# Spin-helix Larmor mode with Rashba and Dresselhaus coupling

To first order, spin-orbit coupling that is linear in momentum shifts the spin-wave dispersion of an in-plane polarised two-dimensional electron gas rigidly in wave vector. The Larmor precession, uniform without the coupling, becomes a rotating spin helix. We derive this from a gauge transformation of the many-body Hamiltonian, and again from the linear response of time-dependent density functional theory (TDDFT).

## Model and conventions

We take $N$ electrons in one parabolic band of mass $m$ in the $xy$ plane, at zero temperature, with a uniform neutralising background. The area $\mathcal A$ is taken to infinity at fixed density $n$, so boundary conditions do not restrict wave vectors. With $\mathbf k=-i\nabla$ and Pauli matrices $\boldsymbol\sigma$,

$$
H=H_0+\sum_i h_{\rm so}(i),\qquad
H_0=\sum_i\left[\frac{\hbar^2k_i^2}{2m}+\frac Z2\,\mathbf e_3\cdot\boldsymbol\sigma_i\right]+\sum_{i<j}v(|\mathbf r_i-\mathbf r_j|),
\tag{1}
$$

$$
h_{\rm so}=\alpha\,(k_y\sigma_x-k_x\sigma_y)+\beta\,(k_x\sigma_x-k_y\sigma_y).
\tag{2}
$$

The Rashba constant $\alpha$ and the Dresselhaus constant $\beta$ have units of energy times length. Orders in the coupling are counted in $\gamma=\sqrt{\alpha^2+\beta^2}$. The magnetic field enters through the bare Zeeman energy $Z>0$ and the in-plane unit vector $\mathbf e_3=(\cos\varphi,\sin\varphi,0)$; it has no orbital effect in this model.

The vectors $\mathbf e_1=\hat{\mathbf z}\times\mathbf e_3$, $\mathbf e_2=\hat{\mathbf z}$ and $\mathbf e_3$ form a right-handed spin frame. We write $\sigma_j=\mathbf e_j\cdot\boldsymbol\sigma$ and $\sigma_\pm=(\sigma_1\pm i\sigma_2)/2$. The labels $\uparrow$ and $\downarrow$ mean $\sigma_3=+1$ and $-1$. The ground state of $H_0$ is taken to be uniform and isotropic in the plane, with majority spin $\downarrow$. Its spin density has magnitude $s=n_\downarrow-n_\uparrow>0$, its polarisation is $\zeta=s/n$, and its magnetisation lies on the axis $\mathbf e_3$.

Substituting $\sigma_x=\sigma_3\cos\varphi-\sigma_1\sin\varphi$ and $\sigma_y=\sigma_3\sin\varphi+\sigma_1\cos\varphi$ splits the coupling into a longitudinal and a transverse part:

$$
h_{\rm so}=(\mathbf a\cdot\mathbf k)\,\sigma_3+(\mathbf b\cdot\mathbf k)\,\sigma_1,
\tag{3}
$$

$$
\mathbf a=(\beta\cos\varphi-\alpha\sin\varphi,\ \alpha\cos\varphi-\beta\sin\varphi),\qquad
\mathbf b=-(\alpha\cos\varphi+\beta\sin\varphi,\ \alpha\sin\varphi+\beta\cos\varphi).
$$

The operator $S_+(\mathbf q)=\sum_i\sigma_{+,i}\,e^{i\mathbf q\cdot\mathbf r_i}$ flips a majority spin and adds momentum $\hbar\mathbf q$. This fixes the sign of $\mathbf q$. In terms of eigenstates $|\nu\rangle$ with excitation energies $\mathcal E_\nu$ above the ground state $|0\rangle$, the retarded spin-flip response is

$$
\chi(\mathbf q,\omega)=\frac1{\mathcal A}\sum_\nu\left[\frac{|\langle\nu|S_+(\mathbf q)|0\rangle|^2}{\hbar\omega-\mathcal E_\nu+i0}-\frac{|\langle\nu|S_+(\mathbf q)^\dagger|0\rangle|^2}{\hbar\omega+\mathcal E_\nu+i0}\right].
\tag{4}
$$

The spin wave is the collective pole of $\chi$. Its frequency is $\omega(\mathbf q)$ with spin-orbit coupling and $\omega_0(\mathbf q)$ without.

## The result

Both routes give

$$
\omega(\mathbf q)=\omega_0(\mathbf q+\mathbf q_0)+O(\gamma^2),\qquad
\mathbf q_0=\frac{2m}{\hbar^2}\,\mathbf a,\qquad
\hbar\omega(-\mathbf q_0)=Z+O(\gamma^2).
\tag{5}
$$

The remainders vanish when $\mathbf b=0$. From the components of $\mathbf a$,

$$
|\mathbf q_0|=\frac{2m}{\hbar^2}\sqrt{\alpha^2+\beta^2-2\alpha\beta\sin2\varphi}.
\tag{6}
$$

Three cases follow from Eq. (3).

- **Pure Rashba coupling.** Here $\mathbf a=\alpha\,\hat{\mathbf z}\times\mathbf e_3$. The shift is perpendicular to the magnetisation, with $|\mathbf q_0|=2m|\alpha|/\hbar^2$ for every $\varphi$.
- **Pure Dresselhaus coupling.** Here $\mathbf a=\beta(\cos\varphi,-\sin\varphi)$, so $|\mathbf q_0|=2m|\beta|/\hbar^2$. The component of $\mathbf a$ along $\mathbf e_3$ is $\beta\cos2\varphi$.
- **Equal strengths.** For $\alpha=\beta$ and $\varphi=-\pi/4$, or $\alpha=-\beta$ and $\varphi=\pi/4$, we have $\mathbf b=0$ and $|\mathbf q_0|=4m|\alpha|/\hbar^2$. Equation (5) then holds to all orders in the coupling.

## Route 1: gauge transformation of the many-body problem

### Larmor's theorem without spin-orbit coupling

The kinetic energy and the interaction contain no spin operators, so they commute with $S_+(0)$. With $[\sigma_3,\sigma_+]=2\sigma_+$, the Zeeman term gives

$$
[H_0,S_+(0)]=Z\,S_+(0).
\tag{7}
$$

The state $S_+(0)^\dagger|0\rangle$ would lie an energy $Z$ below the ground state, so it vanishes. The squared norm of $S_+(0)|0\rangle$ is then $\langle0|[S_+(0)^\dagger,S_+(0)]|0\rangle=\mathcal A s>0$, and by Eq. (7) this state has excitation energy $Z$. The response of $H_0$ at zero wave vector is therefore a single pole:

$$
\chi_0(0,\omega)=\frac{s}{\hbar\omega-Z+i0},\qquad \hbar\omega_0(0)=Z.
\tag{8}
$$

We assume that this pole continues into a branch $\omega_0(\mathbf q)$ that is smooth near $\mathbf q=0$. Isotropy makes it a function of $q^2$, which defines the stiffness $D$:

$$
\hbar\omega_0(\mathbf q)=Z+Dq^2+O(q^4).
\tag{9}
$$

### Removing the longitudinal coupling

Write $H=H_\parallel+H_\perp$, where $H_\perp=\sum_i(\mathbf b\cdot\mathbf k_i)\sigma_{1,i}$. Since $\sigma_3^2=1$, the longitudinal coupling completes a square with the kinetic energy:

$$
\frac{\hbar^2k^2}{2m}+(\mathbf a\cdot\mathbf k)\sigma_3=\frac{\hbar^2}{2m}\left(\mathbf k+\frac{\mathbf q_0}{2}\sigma_3\right)^2-\frac{\hbar^2q_0^2}{8m},\qquad \mathbf q_0=\frac{2m\mathbf a}{\hbar^2}.
\tag{10}
$$

The coupling thus acts as a constant vector potential of opposite sign for the two spins. It is removed by the SU(2) gauge transformation

$$
U=\exp\left(-\frac i2\sum_i\mathbf q_0\cdot\mathbf r_i\,\sigma_{3,i}\right),
\tag{11}
$$

which rotates each spin about $\mathbf e_3$ through the local angle $\mathbf q_0\cdot\mathbf r_i$. Differentiating the exponent gives $U\mathbf k_iU^\dagger=\mathbf k_i+\mathbf q_0\sigma_{3,i}/2$. The interaction commutes with $U$ because it is a function of positions. The Zeeman term commutes with $U$ because the rotation is about the field axis. Hence

$$
H_\parallel=UH_0U^\dagger-\frac{N\hbar^2q_0^2}{8m}.
\tag{12}
$$

The eigenstates of $H_\parallel$ are $U|\nu\rangle$, and its excitation energies are those of $H_0$. The densities $n_\uparrow$ and $n_\downarrow$ commute with $U$ and are unchanged.

### Transforming the probe

A rotation about $\mathbf e_3$ multiplies $\sigma_+$ by a phase, $e^{i\theta\sigma_3/2}\sigma_+e^{-i\theta\sigma_3/2}=e^{i\theta}\sigma_+$. With $\theta=\mathbf q_0\cdot\mathbf r_i$ this gives

$$
U^\dagger S_+(\mathbf q)\,U=S_+(\mathbf q+\mathbf q_0).
\tag{13}
$$

Insert the states $U|\nu\rangle$ into Eq. (4). The denominators are those of $H_0$, and each matrix element becomes that of $H_0$ at wave vector $\mathbf q+\mathbf q_0$. The response of $H_\parallel$ is

$$
\chi_\parallel(\mathbf q,\omega)=\chi_0(\mathbf q+\mathbf q_0,\omega).
\tag{14}
$$

Pole positions, spectral weights and continua are all displaced by $-\mathbf q_0$. Transforming Eq. (7) in the same way gives Larmor's theorem for the helix:

$$
[H_\parallel,S_+(-\mathbf q_0)]=Z\,S_+(-\mathbf q_0).
\tag{15}
$$

### The transverse coupling has no first-order effect on the spin-wave frequency

A gauge rotation about $\mathbf e_1$ would make the Zeeman term depend on position, so we treat $H_\perp$ by symmetry. Let $P=\exp(-i\pi\sum_i\sigma_{3,i}/2)$ rotate all spins by $\pi$ about $\mathbf e_3$. It leaves $\sigma_3$ unchanged and reverses $\sigma_1$ and $\sigma_2$:

$$
PH_\parallel P^\dagger=H_\parallel,\qquad PH_\perp P^\dagger=-H_\perp,\qquad PS_+(\mathbf q)P^\dagger=-S_+(\mathbf q).
$$

The Hamiltonians with couplings $(\mathbf a,\mathbf b)$ and $(\mathbf a,-\mathbf b)$ are therefore unitarily equivalent. The sign acquired by $S_+$ drops out of the squared matrix elements in Eq. (4), so

$$
\chi(\mathbf q,\omega;\mathbf a,\mathbf b)=\chi(\mathbf q,\omega;\mathbf a,-\mathbf b).
\tag{16}
$$

We assume that the ground state and the spin-wave pole are nondegenerate and vary smoothly with $\mathbf b$. The pole position is then an even, smooth function of $\mathbf b$ and has no linear term. Its displacement from the pole of Eq. (14) is $O(b^2)$, and $b^2\le2\gamma^2$. Together with Eq. (8), this proves Eq. (5).

### Shape of the mode

In a mode $(\mathbf q,\omega)$ the transverse spin density obeys $\delta s_1-i\,\delta s_2\propto e^{i(\mathbf q\cdot\mathbf r-\omega t)}$. At $\mathbf q=-\mathbf q_0$, up to a constant phase, the mode of $H_\parallel$ is

$$
\delta\mathbf s\propto\mathbf e_1\cos(\mathbf q_0\cdot\mathbf r+Zt/\hbar)+\mathbf e_2\sin(\mathbf q_0\cdot\mathbf r+Zt/\hbar).
\tag{17}
$$

This is a helix of pitch $2\pi/|\mathbf q_0|$ whose spins precess at the bare Larmor frequency $Z/\hbar$.

## Route 2: Kohn-Sham linear response

This route starts again from Eq. (3) and uses neither $U$ nor Larmor's theorem. We first solve the response problem for $\mathbf b=0$ and then restore $\mathbf b$.

### Ground state and kernel

In the adiabatic local spin-density approximation, the exchange-correlation energy per area, $e_{\rm xc}(n,|\mathbf s|)$, depends on the instantaneous density and on the magnitude of the spin density $\mathbf s$, the density of $\boldsymbol\sigma$. The spin-dependent Kohn-Sham potential is $\mathbf W\cdot\boldsymbol\sigma$, with

$$
\mathbf W=\frac{\partial e_{\rm xc}}{\partial\mathbf s}=-\frac I2\,\mathbf s,\qquad I=-\frac2s\frac{\partial e_{\rm xc}}{\partial s}.
\tag{18}
$$

We take $I>0$. In the ground state $\mathbf s=-s\,\mathbf e_3$, so the Kohn-Sham spin splitting is $\Delta=Z+Is$. Dropping a constant, the bands are

$$
\varepsilon_{\uparrow,\downarrow}(\mathbf k)=\frac{\hbar^2k^2}{2m}\pm\left(\frac\Delta2+\mathbf a\cdot\mathbf k\right).
\tag{19}
$$

Their minima lie at $\mp m\mathbf a/\hbar^2=\mp\mathbf q_0/2$ and differ in energy by $\Delta$. The occupied states fill discs centred on these minima, with radii $k_\sigma=\sqrt{4\pi n_\sigma}$. We assume that both bands are occupied.

Let $N_0=m/(2\pi\hbar^2)$ be the density of states per spin, and let $E_\sigma=\hbar^2k_\sigma^2/2m=n_\sigma/N_0$. A common chemical potential requires $E_\downarrow-E_\uparrow=\Delta$. It follows that

$$
s=N_0\Delta,\qquad \Delta=\frac{Z}{1-\lambda},\qquad E_\downarrow+E_\uparrow=\frac\Delta\zeta,\qquad \lambda=IN_0,
\tag{20}
$$

where $0<\lambda<1$. These self-consistency conditions do not contain $\mathbf a$, so $s$, $I$ and $\Delta$ keep their values without spin-orbit coupling.

A transverse fluctuation leaves $|\mathbf s|$ unchanged to linear order. Equation (18) then gives $\delta\mathbf W=-(I/2)\,\delta\mathbf s$, with the same $I$ as in the ground state. Define the spin-flip density $\rho=(\delta s_1-i\,\delta s_2)/2$. The coefficient of $\sigma_+$ in the induced potential is $\delta W_1-i\,\delta W_2=-I\rho$.

### The mode condition

Apply a potential $v_{\rm ext}\,\sigma_+e^{i(\mathbf q\cdot\mathbf r-\omega t)}$ plus its Hermitian conjugate. For $\mathbf b=0$ the Kohn-Sham Hamiltonian commutes with $\sigma_3$, so this probe induces no charge density and no Hartree potential. The electrons feel the amplitude $v_s=v_{\rm ext}-I\rho$.

Linearising the equation of motion $i\hbar\,\partial_t\varrho=[h,\varrho]$ of the Kohn-Sham density matrix gives

$$
\left[\hbar\omega-\varepsilon_\uparrow(\mathbf k+\mathbf q)+\varepsilon_\downarrow(\mathbf k)\right]\delta\varrho_{\mathbf k+\mathbf q\uparrow,\mathbf k\downarrow}=\left[f_\downarrow(\mathbf k)-f_\uparrow(\mathbf k+\mathbf q)\right]v_s,
$$

where $f_\sigma$ are the occupations. Summing over $\mathbf k$ yields $\rho=\chi_sv_s$, and hence

$$
\chi=\frac{\chi_s}{1+I\chi_s},\qquad
\chi_s=\int\frac{d^2k}{(2\pi)^2}\,\frac{f_\downarrow(\mathbf k)-f_\uparrow(\mathbf k+\mathbf q)}{\hbar\omega-\varepsilon_\uparrow(\mathbf k+\mathbf q)+\varepsilon_\downarrow(\mathbf k)+i0}.
\tag{21}
$$

The spin wave is the solution of $1+I\chi_s=0$.

### Integrating over the Fermi discs

In each term, measure the wave vector $\mathbf p$ from the centre of the occupied disc. This means $\mathbf p=\mathbf k-\mathbf q_0/2$ in the $f_\downarrow$ term and $\mathbf p=\mathbf k+\mathbf q+\mathbf q_0/2$ in the $f_\uparrow$ term. With

$$
\mathbf Q=\mathbf q+\mathbf q_0,\qquad E=\frac{\hbar^2Q^2}{2m},\qquad \Omega=\hbar\omega-\Delta,
$$

the two denominators become $\Omega\mp E-\hbar^2\mathbf p\cdot\mathbf Q/m$. Therefore

$$
\chi_s=G_\downarrow(\Omega-E)-G_\uparrow(\Omega+E),\qquad
G_\sigma(x)=\int_{p<k_\sigma}\frac{d^2p}{(2\pi)^2}\,\frac1{x-\hbar^2\mathbf p\cdot\mathbf Q/m}.
\tag{22}
$$

We look for a solution below the spin-flip continuum, where $x<-2\sqrt{E_\sigma E}$ in both terms. The angular integral is $-2\pi/\sqrt{x^2-(\hbar^2pQ/m)^2}$, and the radial integral then gives

$$
G_\sigma(x)=\frac{N_0}{2E}\left(x+\sqrt{x^2-4E_\sigma E}\right).
$$

Thus

$$
\chi_s=N_0\left(\frac{R_\downarrow-R_\uparrow}{2E}-1\right),\qquad
R_\downarrow=\sqrt{(\Omega-E)^2-4E_\downarrow E},\quad
R_\uparrow=\sqrt{(\Omega+E)^2-4E_\uparrow E}.
\tag{23}
$$

The wave vector and the coupling enter through the single quantity $E$, that is, through $|\mathbf q+\mathbf q_0|$. Since the kernel is independent of both, the mode satisfies $\omega(\mathbf q)=\omega_0(\mathbf q+\mathbf q_0)$.

### Solving for the frequency

Define $\eta=(1-\lambda)/\lambda=Z/(\Delta-Z)$. The mode condition reads $R_\downarrow-R_\uparrow=-2\eta E$. Squaring the roots in Eq. (23) gives $R_\downarrow^2-R_\uparrow^2=-4E(\Omega+\Delta)=-4E\hbar\omega$. Dividing the second relation by the first gives $R_\downarrow+R_\uparrow=2\hbar\omega/\eta$, so

$$
R_\downarrow=\frac{\hbar\omega}\eta-\eta E,\qquad R_\uparrow=\frac{\hbar\omega}\eta+\eta E.
\tag{24}
$$

Equate the square of this $R_\uparrow$ to its definition, and use $\Delta+2E_\uparrow=\Delta/\zeta$ from Eq. (20):

$$
\left(\frac{\hbar\omega}\eta\right)^2-(\Delta-\hbar\omega)^2=C,\qquad C=(1-\eta^2)E^2-\frac{2\Delta E}\zeta.
\tag{25}
$$

At $E=0$ the root between $0$ and $\Delta$ is $\hbar\omega=\eta\Delta/(1+\eta)=Z$. The kernel cancels the exchange-correlation part $Is$ of the Kohn-Sham splitting, and it does so at $\mathbf q=-\mathbf q_0$.

Writing $\hbar\omega=Z+\delta$ turns Eq. (25) into $(\eta^{-2}-1)\delta^2+2\Delta\delta/\eta=C$. The branch with $\delta=0$ at $E=0$ is

$$
\hbar\omega(\mathbf q)=Z+\frac{\eta\,C}{\Delta+\sqrt{\Delta^2+(1-\eta^2)C}}.
\tag{26}
$$

To lowest order in $E$ this is $Z-\eta E/\zeta$, so

$$
\hbar\omega(\mathbf q)=Z+D\,|\mathbf q+\mathbf q_0|^2+O(Q^4),\qquad D=-\frac{\eta}{\zeta}\,\frac{\hbar^2}{2m}.
\tag{27}
$$

The stiffness is negative, and the Larmor point is a maximum of the dispersion.

Equation (24) requires $R_\downarrow\ge0$. The branch meets the continuum at $R_\downarrow=0$, where $\hbar\omega=\eta^2E$ and $\Delta+E-\hbar\omega=2\sqrt{E_\downarrow E}$. These two conditions give a quadratic equation for $\sqrt E$. Its smallest positive root limits Eq. (26) to $Q<Q_c$, with

$$
\frac{\hbar^2Q_c^2}{2m}=\frac{\Delta^2}{\left(\sqrt{E_\downarrow}+\sqrt{E_\uparrow+\eta^2\Delta}\right)^2}.
\tag{28}
$$

### Restoring the transverse coupling

For $\mathbf b\ne0$ the Kohn-Sham energies are

$$
\frac{\hbar^2k^2}{2m}\pm\sqrt{(\Delta/2+\mathbf a\cdot\mathbf k)^2+(\mathbf b\cdot\mathbf k)^2}.
$$

The spinors are $(\cos\frac{\theta_{\mathbf k}}2,\ \sin\frac{\theta_{\mathbf k}}2)$ and $(-\sin\frac{\theta_{\mathbf k}}2,\ \cos\frac{\theta_{\mathbf k}}2)$, with $\tan\theta_{\mathbf k}=\mathbf b\cdot\mathbf k/(\Delta/2+\mathbf a\cdot\mathbf k)$. We expand under the premise $2\gamma k_\downarrow\ll\Delta$, at frequencies away from the edges of the particle-hole continua. There are three places where $\mathbf b$ could enter at first order.

1. **The ground state.** The energies, and hence the occupations, have no term linear in $\mathbf b$. The first-order transverse spin density is the integral of $(f_\uparrow-f_\downarrow)\,2\,\mathbf b\cdot\mathbf k/\Delta$ over the unperturbed, concentric discs. It vanishes because the integrand is odd in $\mathbf k$.
2. **The spin-flip response.** The matrix element of $\sigma_+$ from the lower to the upper band is $\cos(\theta_{\mathbf k+\mathbf q}/2)\cos(\theta_{\mathbf k}/2)=1+O(b^2)$. Its other three matrix elements each contain a factor $\sin(\theta/2)$ and enter $\chi_s$ squared. So $\chi_s$ changes at second order.
3. **Mixing with other channels.** The spin-flip density now couples to the charge density, to $\delta s_3$ and to the opposite circular component. The mixed responses vanish at $\mathbf b=0$, so they are of first order or higher. Eliminating these three channels from the linear equations adds to $1+I\chi_s$ terms with two mixed responses, one leading out of the spin-flip channel and one leading back. These terms are of second order, provided that the equations of the eliminated channels are nonsingular at the mode frequency.

The mode condition therefore has no first-order term in $\mathbf b$. Its simple zero, Eq. (26), moves by $O(\gamma^2)$, which establishes Eq. (5) within the adiabatic local approximation.

## What each route assumes

Both routes use the Hamiltonian of Eqs. (1) and (2) and a uniform polarised ground state at zero temperature. The parabolic band and the linearity of $h_{\rm so}$ in $\mathbf k$ produce the square in Eq. (10) and the displaced discs of Eq. (19). The mass in $\mathbf q_0$ is therefore the band mass of Eq. (1), and $\mathbf q_0$ is independent of density and interaction.

| | Route 1 | Route 2 |
|---|---|---|
| Interaction | Any spin-independent $v$, without approximation | Adiabatic local functional, invariant under spin rotations, with $I>0$ |
| Polarisation | $s>0$ | $0<\zeta<1$ |
| Origin of the energy $Z$ | The commutator (7) | The same $I$ in the splitting and in the kernel |
| Existence of the branch | Assumed near the Larmor point | Derived for $Q<Q_c$ |
| Transverse coupling | Nondegenerate ground state and pole, smooth in $\mathbf b$ | $2\gamma k_\downarrow\ll\Delta$, away from continuum edges and other modes |
| Outcome for $\mathbf b=0$ | Shift of the whole many-body response, with $D$ undetermined | Shift of the approximate response, with $D$ and $Q_c$ |

**The shift and the Larmor energy rest on different premises in route 2.** Suppose that the response is computed with a constant kernel $I'$ different from the ground-state $I$. The shift by $\mathbf q_0$ survives, because it is a property of $\chi_s$. At $Q=0$, however, $\chi_s=s/(\hbar\omega-\Delta)$, and the pole moves to $Z+(I-I')s$. Agreement with Eq. (15) requires $I'=I$.

**The helix commutator does not need translation invariance.** A spin-independent potential $\sum_iV(\mathbf r_i)$ commutes with $U$ and with $S_+(\mathbf q)$. Equation (15) therefore remains valid when such a potential is added to $H_\parallel$.

**For $\mathbf b\ne0$, both routes are first-order statements.** In the expansion $D|\mathbf q+\mathbf q_0|^2=Dq^2+2D\,\mathbf q\cdot\mathbf q_0+Dq_0^2$, the last term has the same order as the remainder in Eq. (5). The energy at $\mathbf q=0$ is thus $Z$ to first order. The first-order effect is the term odd in $\mathbf q$, which gives the mode a group velocity at zero wave vector:

$$
\mathbf v_g=\nabla_{\mathbf q}\,\omega\big|_{\mathbf q=0}=\frac{2D\,\mathbf q_0}{\hbar}.
\tag{29}
$$

With the stiffness of route 2, $\mathbf v_g=-2\eta\,\mathbf a/(\zeta\hbar)$.

## A one-band model of the LaAlO₃/SrTiO₃ interface

We represent the interface gas by Eq. (1) with assumed parameters: a band mass of 0.7 electron masses, a density of 10¹³ cm⁻², an interaction parameter $\lambda$ = 0.4 and a Rashba constant $\alpha$ = 1 meV Å. The Zeeman energy is set to 1 meV. All results below belong to this model.

With the compiled room-temperature lattice constant of SrTiO₃, 3.905 Å (listed by Zhang 2017), the density corresponds to 0.0152 electrons per square interface cell. Equation (20) gives $\Delta$ = 1.67 meV and $\zeta$ = 0.0244, so both bands are occupied. Equations (27) and (28) give $D$ = −3.35 eV nm² and $Q_c$ = 1.88 × 10⁵ cm⁻¹.

**Pure Rashba coupling.** For $\beta=0$ the expansion parameter is $2\alpha k_\downarrow/\Delta$ = 0.0963. The shift is $|\mathbf q_0|$ = 1.84 × 10⁴ cm⁻¹, perpendicular to the magnetisation, and the helix has a pitch of 3420 nm. The group velocity at $\mathbf q=0$ has magnitude 1.87 × 10⁴ m/s and points opposite to $\mathbf q_0$.

**Equal strengths.** Now add an assumed Dresselhaus constant $\beta=\alpha$ and set $\varphi=-\pi/4$, so that $\mathbf b=0$. The shift doubles to 3.67 × 10⁴ cm⁻¹, and Eq. (26) applies with no spin-orbit remainder. The table lists energies for $\mathbf q$ along this $\mathbf q_0$; every entry has $Q<Q_c$.

| $\mathbf q$ | $\hbar\omega_0(\mathbf q)$ in meV, no coupling | $\hbar\omega(\mathbf q)$ in meV, $\beta=\alpha$ |
|---|---|---|
| $-2\mathbf q_0$ | 0.827 | 0.955 |
| $-\mathbf q_0$ | 0.955 | 1.000 |
| $0$ | 1.000 | 0.955 |
| $\mathbf q_0$ | 0.955 | 0.827 |
| $2\mathbf q_0$ | 0.827 | 0.628 |

The last column is the middle column displaced by one row, with the Larmor energy $Z$ at $\mathbf q=-\mathbf q_0$.

The whole branch slides rigidly to negative wave vectors, keeping its maximum at $Z$ = 1 meV and acquiring a negative slope at $\mathbf q=0$, the group velocity of Eq. (29). The curves show Eq. (26) for $\mathbf q$ along $\mathbf q_0$ at the same density and $\lambda$, without coupling and with $\alpha$ = 1 meV Å. Pure Rashba coupling, treated to first order, moves the maximum by 1.84 × 10⁴ cm⁻¹, and equal strengths at $\varphi=-\pi/4$ move it twice as far.

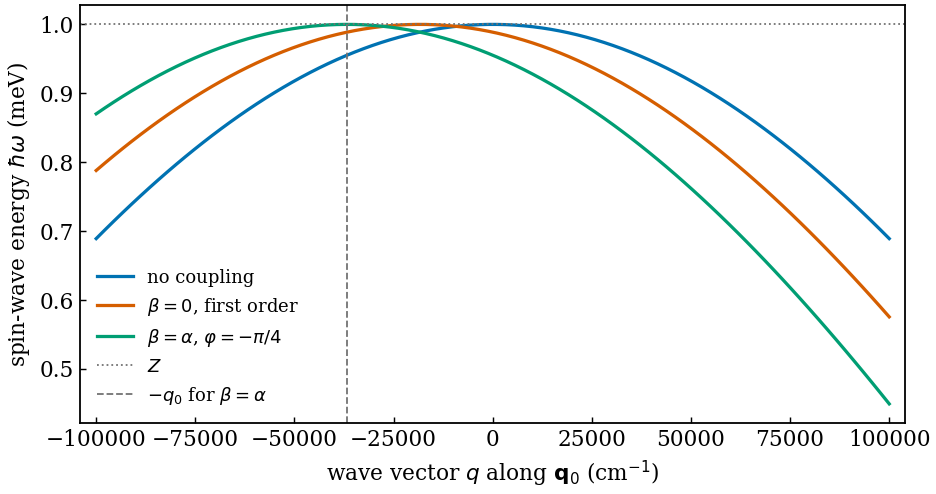

